Suppose the critical angle $\theta_c$ of a pillared surface comes out about a degree lower than the formula for ideal vertical pillars predicts. Here $\theta_c$ is the contact angle, on flat material, at which water resting on the pillar tops and water filling the texture have equal energy. Two explanations are slightly sloping walls and a negative line tension $\tau$, an energy per length of the contact line around each top. The figure shows both in a continuum energy model of illustrative round pillars, with $\tau$ chosen so that the explanations agree at the black dot.

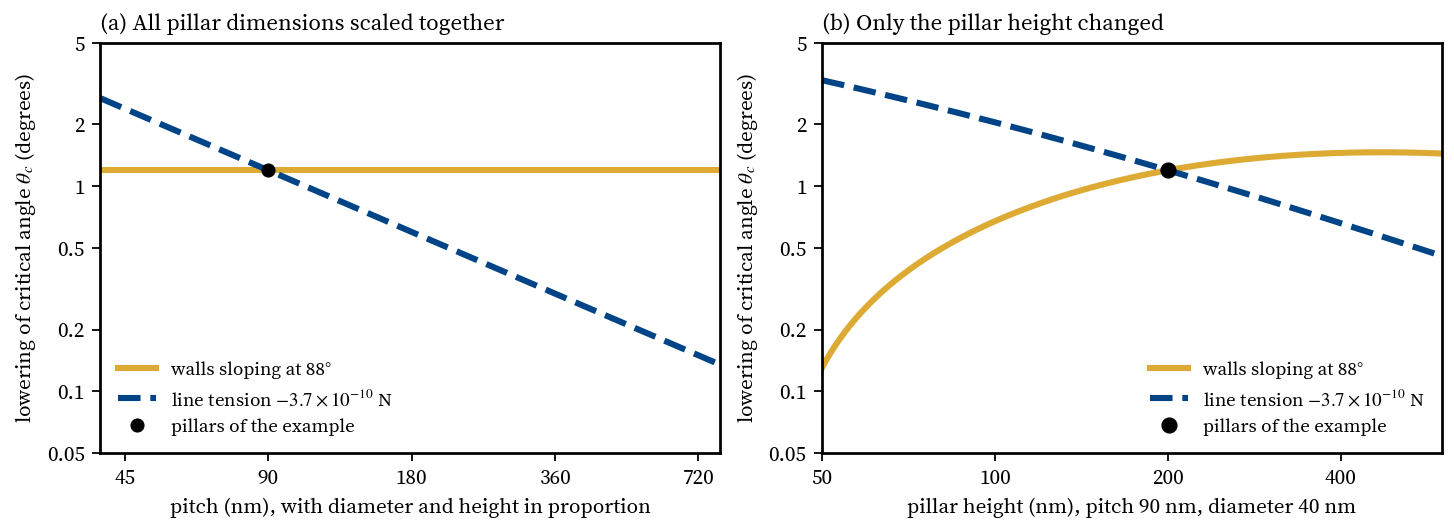

**Derivation.** Per pillar, let $M$ be the area of liquid surface spanning the opening, $L$ the length of contact line around the top, and $S$ the wall and floor area wetted on filling. With surface tension $\gamma$, filling removes the energy $\gamma M+\tau L$ and costs $\gamma S|\cos\theta|$ for a contact angle $\theta>90^\circ$. Setting these equal gives

$$\cos\theta_c=-\frac{M}{S}-\frac{\tau}{\gamma}\frac{L}{S}.$$

Now multiply every pillar dimension by $\lambda$, keeping the wall angle fixed. Areas grow as $\lambda^2$ and $L$ as $\lambda$, so

$$\cos\theta_c(\lambda)=-\frac{M}{S}-\frac{1}{\lambda}\,\frac{\tau}{\gamma}\frac{L}{S}.$$

Sloping walls change only $S$, and their effect is independent of $\lambda$. Line tension brings in a length of its own, $|\tau|/\gamma\approx5$ nm, and its effect fades as $1/\lambda$. $\square$

**Test.** In panel (a), the solid line should be level and the dashed one should halve with each doubling of pitch. Check the dashed line at 180 and 360 nm.

**Plan.** Make arrays with pitches of 45 and 360 nm, all proportions equal. Measure the finished pillars, and find how far each $\theta_c$ lies below the ideal value for those dimensions. Read the dashed line at both pitches: line tension predicts that this lowering shrinks by roughly $2^\circ$, while sloping walls predict no change. With an independent uncertainty of $0.5^\circ$ in each lowering, the difference is uncertain by $0.7^\circ$, so the predictions lie about three standard deviations apart. The $0.5^\circ$ must cover the dimensions too: in the smaller array, uncertainties of 2 nm in height and 0.5 nm in top diameter already contribute about $0.4^\circ$.

Changing only the height also separates the curves, as panel (b) shows. At 100 nm their gap is about $1.4^\circ$, but there a 10 nm error in height alone moves the ideal $\theta_c$ by about as much. The smaller scaled pillars are also 100 nm tall, yet the same error moves their ideal value by only about $0.9^\circ$, against a signal of $2^\circ$.

Two controls matter:

- **Edge rounding must scale too.** A fixed edge radius is another built-in length and would add its own size dependence.
- **Energies must be compared.** A barrier separates the two states, so the angle at which a drop is seen to switch need not be $\theta_c$. Determine the energy difference between the filled and suspended states at several contact angles, then interpolate to zero.